# Appendix: Spin–lattice relaxation of a shallow donor by valley repopulation

A strain that shifts the conduction-band valleys against one another changes the weights with which they enter the ground state of a donor. If each valley has an anisotropic $g$ tensor, the $g$ tensor of the donor changes with these weights, and the strain of a phonon can flip the spin. This appendix derives the resulting one-phonon rate $1/T_1$, the Roth–Hasegawa rate, with its prefactor and its dependence on field strength, field direction and temperature.

## Premises and conventions

SI units are used. The indices $\alpha,\beta=x,y,z$ refer to the cube axes, and every sum is written out. The magnetic field is $\mathbf B=B\mathbf n$, with $\mathbf n$ a unit vector. The spin $\mathbf S$ is dimensionless, the Bohr magneton $\mu_B$ is positive, and the Zeeman energy is $\mu_B\,\mathbf B\cdot\mathbf g\cdot\mathbf S$. For positive $g$ the state $\uparrow$, with $\mathbf n\cdot\mathbf S=+1/2$, is therefore the upper one. A displacement field $\mathbf u$ produces the strain $\varepsilon_{\alpha\beta}=(\partial_\alpha u_\beta+\partial_\beta u_\alpha)/2$, positive for extension.

The silicon-like model is defined by five premises.

1. **Valleys.** The host is cubic and has six equivalent valleys, a pair on each cube axis, listed in the order $+x,-x,+y,-y,+z,-z$. An isolated donor of tetrahedral site symmetry binds one electron. Its orbital space is spanned by six orthonormal $1s$ states, one from each valley. A spin-independent valley–orbit interaction couples these states and leaves their symmetric combination lowest.

2. **Zeeman interaction.** In each valley the $g$ factor is $g_l$ along the valley axis and $g_t$ across it. Both are independent of strain, spin–orbit coupling enters in no other way, and there are no nuclear spins. We write $\Delta g=g_l-g_t$ and $g_0=(g_l+2g_t)/3$, and take $|\Delta g|\ll g_0$.

3. **Strain.** A strain shifts both valleys on the axis $\alpha$ by $\Xi_d\,\mathrm{tr}\,\varepsilon+\Xi_u\varepsilon_{\alpha\alpha}$, where $\Xi_d$ and $\Xi_u$ are the dilatational and uniaxial deformation potentials. It does not couple different valleys or alter the valley–orbit interaction. It is treated to first order.

4. **Phonons.** The lattice is harmonic and in equilibrium at temperature $T$. The phonons resonant with the spin are acoustic waves of an elastic continuum of mass density $\rho$. Their wave number $q$ and the donor radius $a$ satisfy $qa\ll1$, so the strain is evaluated at the donor site.

5. **Energy scales.** With the Larmor frequency $\omega_0=g_0\mu_BB/\hbar$, both $\hbar\omega_0$ and $k_BT$ are small compared with the valley–orbit splittings. The spin flips by emitting or absorbing one phonon, and the coupling is weak, $\omega_0T_1\gg1$, so that Fermi's golden rule is used for the rates.

## Valley–orbit levels

Choose the phases of the six states so that the symmetry operations of the site permute them. The valley–orbit Hamiltonian then has a common diagonal element, which we take as the zero of energy, a real element $-J_1$ between valleys on different axes, and a real element $-J_2$ between opposite valleys:

$$
H_{\rm vo}=-\begin{pmatrix}
0&J_2&J_1&J_1&J_1&J_1\\
J_2&0&J_1&J_1&J_1&J_1\\
J_1&J_1&0&J_2&J_1&J_1\\
J_1&J_1&J_2&0&J_1&J_1\\
J_1&J_1&J_1&J_1&0&J_2\\
J_1&J_1&J_1&J_1&J_2&0
\end{pmatrix}. \tag{1}
$$

Multiplying the following vectors by this matrix shows that they are eigenvectors.

| Level | Valley amplitudes | Degeneracy | Energy |
|---|---|---|---|
| $1s(A_1)$ | $(1,1,1,1,1,1)/\sqrt6$ | 1 | $-4J_1-J_2$ |
| $1s(E)$ | $(c_x,c_x,c_y,c_y,c_z,c_z)$ with $c_x+c_y+c_z=0$ | 2 | $2J_1-J_2$ |
| $1s(T_2)$ | $(c_x,-c_x,c_y,-c_y,c_z,-c_z)$ | 3 | $J_2$ |

The singlet is lowest when $J_1>0$ and $2J_1+J_2>0$. The doublet lies above it by

$$
E_{12}=6J_1 . \tag{2}
$$

Call an operator $X$ *balanced* if it is diagonal in the valley index, takes the same value $X_\alpha$ in both valleys of the axis $\alpha$, and satisfies $\sum_\alpha X_\alpha=0$. The values $X_\alpha$ may be spin operators. The vector $X|A_1\rangle$ has the amplitudes $(X_x,X_x,X_y,X_y,X_z,X_z)/\sqrt6$, which is the form of an $E$ state. A balanced operator thus has zero expectation value in $A_1$ and no matrix element between $A_1$ and $T_2$. For two balanced operators, a sum over the intermediate $E$ states can consequently be extended to all six states, and closure gives

$$
\sum_{k\in E}\langle A_1|X|k\rangle\langle k|Y|A_1\rangle
=\langle A_1|XY|A_1\rangle=\frac13\sum_\alpha X_\alpha Y_\alpha . \tag{3}
$$

## Valley repopulation and the $g$ tensor

The valley shift of premise 3 is the sum of a common shift $(\Xi_d+\Xi_u/3)\,\mathrm{tr}\,\varepsilon$ and a balanced operator $D$ with the values

$$
D_\alpha=\Xi_u\left(\varepsilon_{\alpha\alpha}-\tfrac13\,\mathrm{tr}\,\varepsilon\right). \tag{4}
$$

The common shift is a multiple of the unit operator in valley and spin space. It has no matrix element between orthogonal electron states and is dropped, so $\Xi_d$ leaves the problem.

Since $D|A_1\rangle$ lies in the $E$ level, first-order perturbation theory has a single energy denominator, and the strained ground state is

$$
|\psi\rangle=|A_1\rangle-\frac{D|A_1\rangle}{E_{12}} . \tag{5}
$$

Each valley on the axis $\alpha$ now has the amplitude $(1-D_\alpha/E_{12})/\sqrt6$. Squaring it and adding the two valleys gives, to first order, the weight of that axis:

$$
P_\alpha=\frac13\left(1-\frac{2D_\alpha}{E_{12}}\right). \tag{6}
$$

The three weights still sum to one, and a pair of valleys that is lowered relative to the mean gains weight. This repopulation is a coherent admixture of $E$ to $A_1$ and requires no thermal occupation of the doublet.

The $g$ tensor of the donor is the average of the valley tensors with the weights (6). Each valley tensor is diagonal in the cube axes. Its $\alpha\alpha$ element is $g_l$ if the valley lies on the axis $\alpha$ and $g_t$ otherwise. Hence $g_{\alpha\alpha}=g_t+\Delta g\,P_\alpha=g_0+\delta g_\alpha$, where

$$
\delta g_\alpha=-K\left(\varepsilon_{\alpha\alpha}-\tfrac13\,\mathrm{tr}\,\varepsilon\right),
\qquad K=\frac{2\,\Delta g\,\Xi_u}{3E_{12}} . \tag{7}
$$

The unstrained donor has the isotropic $g$ factor $g_0$. A hydrostatic strain leaves it unchanged, and so do the off-diagonal shears such as $\varepsilon_{xy}$. The shears that act are the two traceless diagonal combinations, $\varepsilon_{xx}-\varepsilon_{yy}$ and $2\varepsilon_{zz}-\varepsilon_{xx}-\varepsilon_{yy}$. For a static strain the spin Hamiltonian of the ground state is

$$
H_s=\hbar\omega_0\,\mathbf n\cdot\mathbf S+\mu_BB\sum_\alpha n_\alpha\,\delta g_\alpha\,S_\alpha . \tag{8}
$$

## The spin-flip matrix element

A phonon strain oscillates at the Larmor frequency, so we compute its matrix element between the Zeeman eigenstates directly and then compare the result with Eq. (8). In a valley on the axis $\alpha$ the Zeeman energy is $\mu_BB\,(g_t\,\mathbf n\cdot\mathbf S+\Delta g\,n_\alpha S_\alpha)$. It separates into the valley-independent term $\hbar\omega_0\,\mathbf n\cdot\mathbf S$ and a balanced operator $Z$ with the values

$$
Z_\alpha=\Delta g\,\mu_BB\left(n_\alpha S_\alpha-\tfrac13\,\mathbf n\cdot\mathbf S\right). \tag{9}
$$

Being balanced, $Z$ does not change the spin splitting $\hbar\omega_0$ of the ground state in first order, but it admixes $E$ states. The state $|A_1\uparrow\rangle$ acquires a component $|E\downarrow\rangle$, which lies higher by $E_{12}-\hbar\omega_0$. The state $|A_1\downarrow\rangle$ acquires a component $|E\uparrow\rangle$, which lies higher by $E_{12}+\hbar\omega_0$. The spin-independent operator $D$ connects each of these components with the main component of the other state. By Eq. (3), the matrix element of $D$ from the upper to the lower perturbed state is, to first order in $\Delta g$,

$$
M=-\left[\frac1{E_{12}-\hbar\omega_0}+\frac1{E_{12}+\hbar\omega_0}\right]
\frac13\sum_\alpha D_\alpha\langle\downarrow|Z_\alpha|\uparrow\rangle . \tag{10}
$$

To evaluate the spin factor, complete $\mathbf n$ to a right-handed orthonormal triad $(\mathbf t_1,\mathbf t_2,\mathbf n)$. With the standard phases of the spin states, $\langle\downarrow|\mathbf S|\uparrow\rangle=(\mathbf t_1+i\mathbf t_2)/2$. The term $\mathbf n\cdot\mathbf S$ in Eq. (9) is diagonal in the spin, so

$$
\langle\downarrow|Z_\alpha|\uparrow\rangle=\tfrac12\,\Delta g\,\mu_BB\,w_\alpha,
\qquad w_\alpha=n_\alpha\,(t_{1\alpha}+it_{2\alpha}). \tag{11}
$$

The orthogonality of the triad makes the sum of the $w_\alpha$ vanish. Its completeness gives $t_{1\alpha}^2+t_{2\alpha}^2=1-n_\alpha^2$, and hence $|w_\alpha|^2=n_\alpha^2(1-n_\alpha^2)$. Thus

$$
\sum_\alpha w_\alpha=0,\qquad
\sum_\alpha|w_\alpha|^2=1-n_x^4-n_y^4-n_z^4\equiv F(\mathbf n). \tag{12}
$$

The first relation removes the trace term of Eq. (4) from Eq. (10). The bracket in Eq. (10) equals $2E_{12}/(E_{12}^2-\hbar^2\omega_0^2)$, and therefore

$$
M=-\frac{K\mu_BB}{2}\,\frac{\sum_\alpha w_\alpha\varepsilon_{\alpha\alpha}}{1-(\hbar\omega_0/E_{12})^2} . \tag{13}
$$

By premise 5 we replace the denominator by one, which changes $M$ by the fraction $(\hbar\omega_0/E_{12})^2$. What remains is the spin-flip matrix element of Eq. (8). The static $g$ shift therefore describes the coupling to resonant phonons when $\hbar\omega_0\ll E_{12}$. The element is proportional to $B$: at zero field the two spin states are a Kramers pair, which a strain, being even under time reversal, cannot connect.

## One-phonon transition rates

In a crystal of volume $V$ the quantized displacement is

$$
\mathbf u(\mathbf r)=\sum_{\mathbf q,s}\sqrt{\frac{\hbar}{2\rho V\omega}}\;\mathbf e
\left(b_{\mathbf qs}e^{i\mathbf q\cdot\mathbf r}+b^\dagger_{\mathbf qs}e^{-i\mathbf q\cdot\mathbf r}\right). \tag{14}
$$

Here $s$ labels the three acoustic branches and $b_{\mathbf qs}$ annihilates a phonon. The real unit polarization vector $\mathbf e$ and the sound velocity $v_s$ depend on the branch and on the direction $\hat{\mathbf q}=\mathbf q/q$, and the frequency is $\omega=v_sq$. Differentiating at the donor site $\mathbf r=0$ gives

$$
\varepsilon_{\alpha\alpha}=i\sum_{\mathbf q,s}\sqrt{\frac{\hbar}{2\rho V\omega}}\;q\,\hat q_\alpha e_\alpha
\left(b_{\mathbf qs}-b^\dagger_{\mathbf qs}\right). \tag{15}
$$

The transition $\uparrow\to\downarrow$ creates a phonon, and its thermally averaged probability contains the factor $N+1$. The reverse transition destroys one and contains the factor $N$. Energy conservation fixes the frequency at $\omega_0$, so $N=1/(e^{\hbar\omega_0/k_BT}-1)$. The emission and absorption rates are then $W_{\rm em}=W_0(N+1)$ and $W_{\rm ab}=W_0N$, and the golden rule with Eqs. (13) and (15) gives

$$
W_0=\frac{2\pi}{\hbar}\left(\frac{K\mu_BB}{2}\right)^2
\sum_{\mathbf q,s}\frac{\hbar q^2}{2\rho V\omega}
\Big|\sum_\alpha w_\alpha\hat q_\alpha e_\alpha\Big|^2\delta(\hbar\omega-\hbar\omega_0). \tag{16}
$$

For a large crystal the sum over $\mathbf q$ becomes $(V/2\pi^2)\langle\int q^2\,dq\,\cdots\rangle_\Omega$, where $\langle\cdots\rangle_\Omega$ is the average over the directions of $\mathbf q$. At fixed direction the substitution $q=\omega/v_s$ gives the radial integral

$$
\int_0^\infty dq\,\frac{q^4}{\omega}\,\delta(\hbar\omega-\hbar\omega_0)=\frac{\omega_0^3}{\hbar v_s^5} . \tag{17}
$$

Collecting the factors, we obtain

$$
W_0=\frac{(K\mu_BB)^2\,\omega_0^3}{8\pi\hbar\rho}\sum_{\alpha,\beta}w_\alpha w_\beta^*R_{\alpha\beta},
\qquad
R_{\alpha\beta}=\sum_s\left\langle\frac{\hat q_\alpha e_\alpha\,\hat q_\beta e_\beta}{v_s^5}\right\rangle_\Omega . \tag{18}
$$

Every permutation of the cube axes is a symmetry of a cubic elastic medium. The three diagonal elements of $R$ therefore share one value $R_1$, and the off-diagonal elements share another, $R_2$. With Eq. (12),

$$
\sum_{\alpha,\beta}w_\alpha w_\beta^*R_{\alpha\beta}
=(R_1-R_2)\sum_\alpha|w_\alpha|^2+R_2\Big|\sum_\alpha w_\alpha\Big|^2
=(R_1-R_2)\,F(\mathbf n). \tag{19}
$$

The direction of the field thus enters through $F(\mathbf n)$ whatever the elastic anisotropy of the cubic host. The sound velocities and polarizations enter through the single constant $R_1-R_2$.

## Average over an isotropic phonon spectrum

To obtain this constant in closed form we add a sixth premise: the medium is elastically isotropic. It has one longitudinal branch, with $\mathbf e=\hat{\mathbf q}$ and velocity $v_l$, and two transverse branches with the common velocity $v_t$.

Three moments of the unit vector are needed. The component $\hat q_x$ is uniformly distributed between $-1$ and $1$, which gives the first two. The third follows by averaging the identity $\hat q_x^2=\hat q_x^2(\hat q_x^2+\hat q_y^2+\hat q_z^2)$:

$$
\langle\hat q_x^2\rangle_\Omega=\frac13,\qquad
\langle\hat q_x^4\rangle_\Omega=\frac15,\qquad
\langle\hat q_x^2\hat q_y^2\rangle_\Omega=\frac12\left(\frac13-\frac15\right)=\frac1{15}. \tag{20}
$$

The longitudinal branch contributes $1/(5v_l^5)$ to $R_1$ and $1/(15v_l^5)$ to $R_2$. For the two transverse branches together, completeness of the polarization vectors gives $\sum e_\alpha e_\beta=\delta_{\alpha\beta}-\hat q_\alpha\hat q_\beta$. They contribute $(1/3-1/5)/v_t^5=2/(15v_t^5)$ to $R_1$ and $-1/(15v_t^5)$ to $R_2$. The difference is

$$
R_1-R_2=\frac15\left(\frac1{v_t^5}+\frac{2}{3v_l^5}\right). \tag{21}
$$

## The relaxation rate

The populations of the two spin states obey $\dot p_\uparrow=-W_{\rm em}p_\uparrow+W_{\rm ab}p_\downarrow$, with $p_\uparrow+p_\downarrow=1$. The polarization $\Pi=p_\uparrow-p_\downarrow$ therefore obeys

$$
\dot\Pi=-(W_{\rm em}+W_{\rm ab})\,\Pi-(W_{\rm em}-W_{\rm ab}). \tag{22}
$$

With $\xi=\hbar\omega_0/2k_BT$ we have $2N+1=\coth\xi$. The polarization approaches its Boltzmann value $-\tanh\xi$ exponentially, at the rate $1/T_1=W_{\rm em}+W_{\rm ab}=W_0\coth\xi$. Inserting Eqs. (19) and (21) into Eq. (18), and using $K$ from Eq. (7) and $\mu_BB=\hbar\omega_0/g_0$, we find

$$
\frac1{T_1}=\frac1{90\pi}\left(\frac{\Delta g}{g_0}\right)^2\left(\frac{\Xi_u}{E_{12}}\right)^2
\frac{\hbar\omega_0^5}{\rho}\left(\frac1{v_t^5}+\frac2{3v_l^5}\right)F(\mathbf n)\coth\xi . \tag{23}
$$

This result holds under premises 1 to 5 and elastic isotropy, for any ratio of $\hbar\omega_0$ to $k_BT$. For $k_BT\ll\hbar\omega_0$ the factor $\coth\xi$ tends to one, leaving the spontaneous emission rate $W_0$, which is proportional to $B^5$ and independent of temperature.

For $\hbar\omega_0\ll k_BT$ we use $\xi\coth\xi=1+\xi^2/3+\cdots$ and replace $\coth\xi$ by $2k_BT/\hbar\omega_0$. This gives the Roth–Hasegawa rate:

$$
\boxed{\;\frac1{T_1}=\frac{k_BT}{45\pi\rho}\left(\frac{g_l-g_t}{g_0}\right)^2\left(\frac{\Xi_u}{E_{12}}\right)^2
\left(\frac1{v_t^5}+\frac2{3v_l^5}\right)\left(\frac{g_0\mu_BB}{\hbar}\right)^4
\left(1-n_x^4-n_y^4-n_z^4\right)\;} \tag{24}
$$

The law $B^4T$ collects four factors. The squared coupling supplies $B^2$, the squared strain per phonon supplies $\omega_0$, the density of modes supplies $\omega_0^2$, and the thermal occupation supplies $T/\omega_0$. At fixed values of the other parameters, $T_1$ grows as the square of the valley–orbit splitting $E_{12}$.

## Dependence on the field direction

Squaring $n_x^2+n_y^2+n_z^2=1$ shows that

$$
F(\mathbf n)=2\left(n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2\right). \tag{25}
$$

This is non-negative, and it vanishes when $\mathbf n$ lies along a cube axis $\langle100\rangle$. Such a field is parallel to a principal axis of every valley tensor. The spin component $\mathbf n\cdot\mathbf S$ then commutes with the whole Hamiltonian of premises 1 to 3, so within the model the zero persists to all orders in the strain.

The Cauchy–Schwarz inequality gives $n_x^4+n_y^4+n_z^4\ge1/3$, with equality when the three squared components are equal. The rate is therefore largest along $\langle111\rangle$, where $F=2/3$.

The $(1\bar10)$ plane, one of the equivalent $\{110\}$ planes, contains the directions $[001]$, $[111]$ and $[110]$. Let $\theta$ be the angle from $[001]$ in this plane, so that $n_x=n_y=\sin\theta/\sqrt2$ and $n_z=\cos\theta$. Then

$$
F=1-\tfrac12\sin^4\theta-\cos^4\theta=\tfrac12\sin^2\theta\,\left(1+3\cos^2\theta\right). \tag{26}
$$

When Eq. (24) is written with the angular factor $\sin^2\theta\,(1+3\cos^2\theta)$, its numerical coefficient is accordingly $1/90\pi$. The rate rises from zero at $[001]$ to its maximum at $\cos^2\theta=1/3$, or $\theta$ = 54.7°, which is the $[111]$ direction. It then falls to three quarters of the maximum at $[110]$, where $F=1/2$.

## Numerical illustration

Consider a model donor in a silicon-like host. The assumed parameters are a splitting $E_{12}$ = 12 meV, a deformation potential $\Xi_u$ = 9 eV, $g_0$ = 2, $\Delta g$ = 0.001, a donor radius $a$ = 2 nm and a density $\rho$ = 2300 kg/m³. We also assume $J_2\ge0$, which places the $T_2$ level at least $2E_{12}/3$ above the ground state. The times obtained below are those of this model.

For the elastic constants we take the compiled values for silicon (Oses 2018), $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa, and treat them as independent of temperature. The isotropic medium is defined by averaging the Christoffel matrix $\Gamma$, whose eigenvalues are $\rho v_s^2$. Its elements are $\Gamma_{\alpha\alpha}=C_{11}\hat q_\alpha^2+C_{44}(1-\hat q_\alpha^2)$ and, for $\alpha\ne\beta$, $\Gamma_{\alpha\beta}=(C_{12}+C_{44})\hat q_\alpha\hat q_\beta$. We set $\rho v_l^2$ equal to $\langle\hat{\mathbf q}\cdot\Gamma\cdot\hat{\mathbf q}\rangle_\Omega$ and divide the rest of the trace $C_{11}+2C_{44}$ equally between the transverse branches. The moments (20) give

$$
\rho v_l^2=\frac{3C_{11}+2C_{12}+4C_{44}}5,\qquad
\rho v_t^2=\frac{C_{11}-C_{12}+3C_{44}}5 . \tag{27}
$$

The velocities are $v_l$ = 9.05 km/s and $v_t$ = 5.44 km/s. By Eq. (21), the transverse phonons supply 95% of the rate. Equation (7) gives $K$ = 0.50 for the change of $g$ per unit shear strain.

Let the field be $B$ = 0.5 T and the temperature $T$ = 2 K. The Larmor frequency is $\omega_0/2\pi$ = 14.0 GHz. The ratios that premises 4 and 5 require to be small are $\hbar\omega_0/E_{12}$ = 0.0048, $k_BT/E_{12}$ = 0.014 and, for the transverse phonons, which have the shorter wavelength, $qa$ = 0.032. Equation (23) then gives the following values.

| Field direction | $F$ | $1/T_1$ (s⁻¹) | $T_1$ (s) |
|---|---|---|---|
| $[001]$ | 0 | 0 | no relaxation in the model |
| $[111]$ | 2/3 | 1.06 × 10⁻⁴ | 9410 |
| $[110]$ | 1/2 | 7.97 × 10⁻⁵ | 1.26 × 10⁴ |

Both finite times satisfy $\omega_0T_1\gg1$. Here $\xi$ = 0.168, so the rate (23) exceeds its high-temperature form (24) by the factor $\xi\coth\xi$ = 1.009. Cooling toward zero temperature at the same field lengthens $T_1$ along $[111]$ to the limit $1/W_0$ = 5.66 × 10⁴ s.

The full rate (23) follows the Roth–Hasegawa form (24), linear in $T$, on the warm side of the figure and levels off at the spontaneous emission rate $W_0$ on the cold side. Both expressions are plotted against temperature for $B$ = 0.5 T along $[111]$ and $E_{12}$ = 12 meV. The two limits cross at $\xi=1$, or $T=\hbar\omega_0/2k_B$ = 0.34 K, below which Eq. (24) increasingly underestimates the rate.

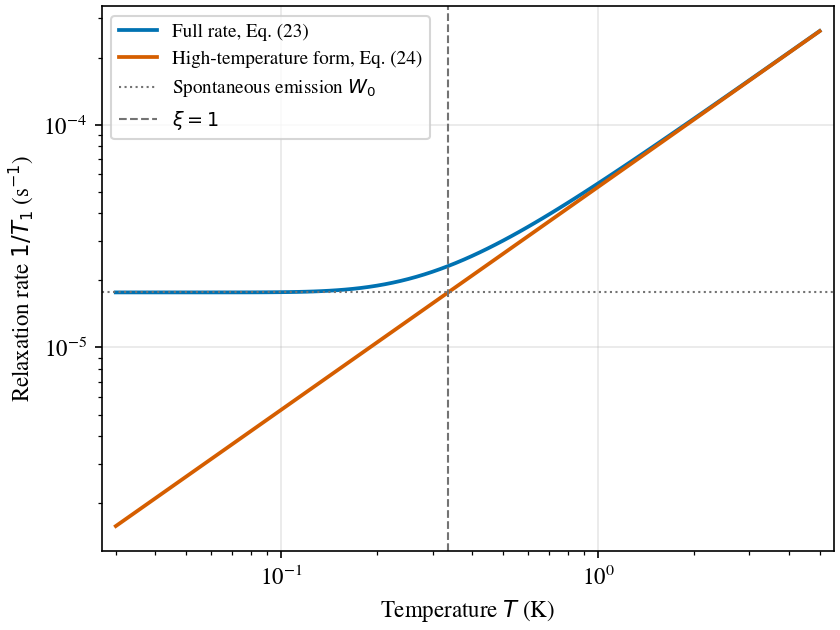

A donor with a smaller assumed splitting of 4 meV, and otherwise the same parameters, has $T_1$ = 1050 s along $[111]$ at 2 K. The larger splitting of 12 meV thus lengthens the relaxation time by the factor 9.0, the square of the ratio of the splittings, to 9410 s.